# A solvable model of interatomic Coulombic decay in a dimer

## Question

Take a water dimer with a 2a₁ hole on molecule A. An electron from a higher orbital of A fills the hole, and the energy released ejects an electron from the neighbour B. For a large separation $R$ I am given the orientation-averaged width

$$\Gamma=\frac{3\hbar}{4\pi}\left(\frac{c}{\omega}\right)^4\frac{\sigma_B(\omega)}{\tau_{\rm rad}R^6},\qquad \hbar\omega=I_{\rm in}-I_A ,$$

and the opening condition $I_{\rm in}>I_A+I_B+e^2/(4\pi\varepsilon_0R)$. Is there a model small enough to solve by hand in which both come out? And why may exchange and electron transfer be left out at large $R$?

## Answer

Yes: one discrete state coupled to the end of a chain. Its width has a closed form, and your formula is the large-$R$ limit of that form. The parameters below are assumed for a model dimer, so the numbers belong to the model and not to water.

### The model

The discrete state $|0\rangle$ has a hole in the inner orbital $i$ of A, while B is neutral. Its energy is $I_{\rm in}$. In the final states A has its hole in an outer orbital $a$, B has lost its one active electron from orbital $b$, and that electron sits on a semi-infinite chain with hopping $J$ and site energy $2J$. The chain supplies a continuum of electron energies from 0 to twice the site energy. The two positive ions are treated as point charges, which raises every final state by $C/R$ with $C=e^2/(4\pi\varepsilon_0)$. Polarisation of B by the initial hole is omitted, and the chain does not depend on $R$.

Energy conservation puts the ejected electron at

$$\varepsilon_R=I_{\rm in}-I_A-I_B-\frac{C}{R}.$$

The orbital pairs $i,a$ and $b$, chain are orthogonal, so neither transition density has a monopole. The leading Coulomb term is then dipole–dipole. Let $d_A$ be the transition dipole of A, and $d_B$ that between $b$ and the first chain site. With an instantaneous interaction,

$$V=\kappa\,\frac{d_Ad_B}{4\pi\varepsilon_0R^3},\qquad \kappa=\hat a\cdot\hat b-3(\hat a\cdot\hat n)(\hat b\cdot\hat n),$$

where $\hat a,\hat b$ are the dipole directions and $\hat n$ points from A to B.

For the orientation average, let each dipole point along x, y or z with equal weight, with z along $\hat n$. Of the nine pairs, xx and yy have $\kappa=1$, zz has $\kappa=-2$, and the rest have $\kappa=0$. Hence $\langle\kappa^2\rangle=(1^2+1^2+(-2)^2)/9=2/3$, the same as for independent, continuously distributed directions.

### Closed solution

Measure energy $x$ from the band centre, so that $|0\rangle$ lies at $x_0=\varepsilon_R-2J$. Let $g$ be the Green function of the first chain site. Removing that site leaves an identical chain, so

$$g=\frac{1}{x-J^2g}\quad\Rightarrow\quad x=J^2g+\frac1g .$$

The coupled state has its pole at $x-x_0=V^2g$. Eliminating $x$ gives

$$(J^2-V^2)g^2-x_0g+1=0 .$$

For $V<J$ and $|x_0|<2\sqrt{J^2-V^2}$ the roots are complex. The root with ${\rm Im}\,g<0$ is the decaying resonance, on the continuation of $g$ through the band. Its width $\Gamma=-2\,{\rm Im}\,x$ is

$$\boxed{\Gamma_{\rm pole}=\frac{V^2\sqrt{4(J^2-V^2)-x_0^2}}{J^2-V^2}}$$

and its contribution to the survival probability decays as $e^{-\Gamma_{\rm pole}t/\hbar}$.

### Recovering the virtual-photon formula

Since $4J^2-x_0^2=\varepsilon_R(4J-\varepsilon_R)$, the width tends to $2\pi V^2\rho(\varepsilon_R)$ as $V\to0$, with the density of states on the first chain site

$$\rho(\varepsilon)=\frac{\sqrt{\varepsilon(4J-\varepsilon)}}{2\pi J^2}.$$

The isolated molecules contain the same ingredients. In the dipole approximation, spontaneous emission on A and orientation-averaged photoionisation of B obey

$$\frac1{\tau_{\rm rad}}=\frac{\omega^3d_A^2}{3\pi\varepsilon_0\hbar c^3},\qquad \sigma_B(\omega)=\frac{\pi\omega d_B^2}{3\varepsilon_0c}\,\rho(\hbar\omega-I_B).$$

Let $R$ grow, so that $\varepsilon_R\to\varepsilon_\infty=\hbar\omega-I_B$, and insert $\langle\kappa^2\rangle=2/3$:

$$\langle\Gamma\rangle\to\frac{d_A^2d_B^2\,\rho(\varepsilon_\infty)}{12\pi\varepsilon_0^2R^6}=\frac{3\hbar}{4\pi}\left(\frac c\omega\right)^4\frac{\sigma_B(\omega)}{\tau_{\rm rad}R^6}.$$

The powers of $c$ cancel against those in $\tau_{\rm rad}$ and $\sigma_B$. No real photon is exchanged in this Hamiltonian; the optical quantities encode the two dipoles and the density of final states.

The first correction comes from the repulsion of the ions:

$$\frac{\langle\Gamma_{\rm pole}\rangle}{\Gamma}=1-\frac{C\,(2J-\varepsilon_\infty)}{\varepsilon_\infty(4J-\varepsilon_\infty)}\,\frac1R+O(R^{-2}).$$

### The threshold

To lowest order in $V$, decay requires $\rho(\varepsilon_R)>0$. At the lower band edge this means $\varepsilon_R>0$, which is your opening condition.

The full model shows what happens close to the edge. Below the band $g$ is real and falls from 0 to $-1/J$ as $x$ rises to $-2J$. The function $x-x_0-V^2g$ therefore increases, reaching $V^2/J-\varepsilon_R$ at the edge. It has a zero, hence a bound state that never decays, precisely when $\varepsilon_R<V^2/J$. The coupling thus moves the threshold from 0 to $V^2/J$, a shift that falls as $R^{-6}$.

### Numbers

Assume $I_{\rm in}=$ 32 eV, $I_A=$ 12 eV, $I_B=$ 12 eV and $J=$ 5 eV. Assume also $d_A=es_A$ and $d_B=es_B$ with $s_A=$ 0.02 nm and $s_B=$ 0.08 nm. Then:

- the virtual photon has $\hbar\omega=$ 20.0 eV;
- $\tau_{\rm rad}=$ 0.823 ns and $\sigma_B=$ 0.0767 Å²;
- $\varepsilon_R$ vanishes at $R=$ 0.180 nm, and the channel is closed to lowest order at smaller $R$.

The pole widths are averaged over the nine orientation pairs. The last column is an orbital overlap, explained below.

| $R$ (nm) | $\varepsilon_R$ (eV) | $\langle\Gamma_{\rm pole}\rangle$ (meV) | $\Gamma$ from your formula (meV) | ratio | $S$ |
|---|---|---|---|---|---|
| 0.3 | 3.20 | 1.42 | 1.90 | 0.748 | 0.0151 |
| 0.6 | 5.60 | 0.0272 | 0.0297 | 0.917 | 2.78 × 10⁻⁵ |
| 2.4 | 7.40 | 7.15 × 10⁻⁶ | 7.26 × 10⁻⁶ | 0.986 | 1.10 × 10⁻²³ |

The ratio climbs towards 1 down the table. In the first row the averaged width corresponds to a lifetime $\hbar/\langle\Gamma_{\rm pole}\rangle$ of 462 fs, shorter than $\tau_{\rm rad}$. The threshold shift $V^2/J$ for the zz pair is 5.83 meV there.

How far apart must the molecules be before your formula gives the width of the model? The plot shows $\langle\Gamma_{\rm pole}\rangle/\Gamma$ and its first correction in $1/R$ at separations outside the threshold, with $I_{\rm in}=$ 32 eV, $I_A=$ 12 eV, $I_B=$ 12 eV, $J=$ 5 eV, $s_A=$ 0.02 nm and $s_B=$ 0.08 nm held fixed. Both curves approach 1 from below as $R$ grows, but at small $R$ the closed solution falls well below the first correction, which therefore accounts for only part of the reduction there.

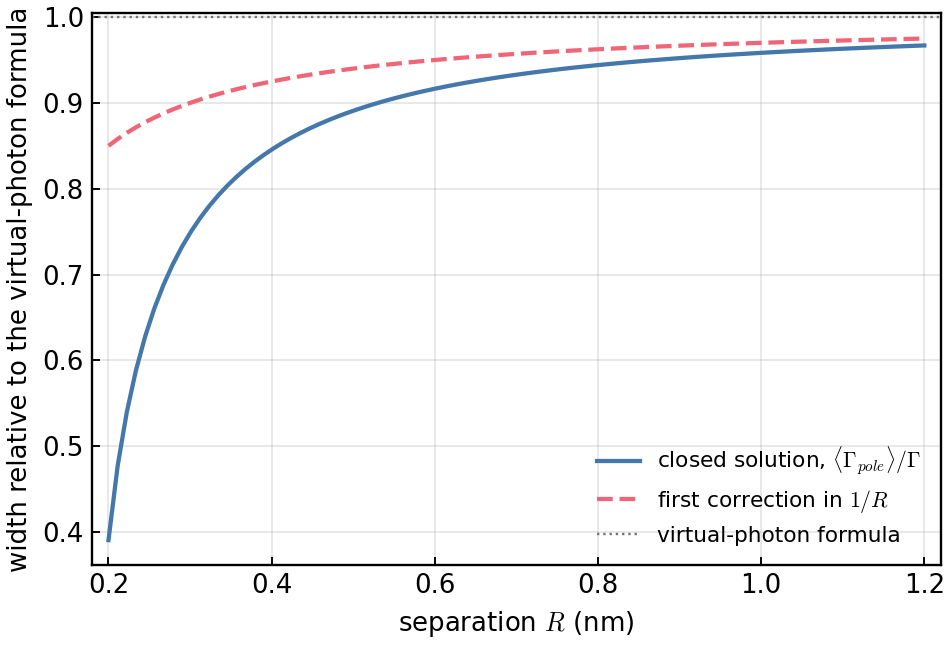

### Why exchange and electron transfer drop out

In the exchange term the electron from $b$ fills the hole $i$, and the electron from $a$ is ejected into the continuum orbital $k$:

$$K=C\iint \frac{i(\mathbf r_1)\,b(\mathbf r_1)\,k^*(\mathbf r_2)\,a(\mathbf r_2)}{|\mathbf r_1-\mathbf r_2|}\,d^3r_1\,d^3r_2 .$$

For electron-transfer-mediated decay, replace $a$ by a second occupied orbital $b'$ of B. Both terms contain the product $i\,b$ of orbitals on different molecules.

Take $i$ and $b$ as normalised 1s exponentials with a common decay constant $q$. Their overlap is

$$S(R)=e^{-qR}\left(1+qR+\frac{q^2R^2}{3}\right).$$

If $|k|$ has a bound independent of $R$, and $a$ and $b'$ are exponentially localised, the integral over $\mathbf r_2$ has a magnitude below some constant $M$ for every $\mathbf r_1$ and $R$. Therefore $|K|\le CMS(R)$. The bound falls exponentially, apart from a polynomial factor, while $V$ falls as $R^{-3}$ for $\kappa\neq0$. Since $R^3S(R)\to0$, the dipole term wins at large $R$. The table uses an assumed $q=$ 25 nm⁻¹.

So the model gives both of your statements: the $R^{-6}$ width as the limit of a closed formula, and the threshold as the lower edge of a band lifted by the repulsion of the two ions.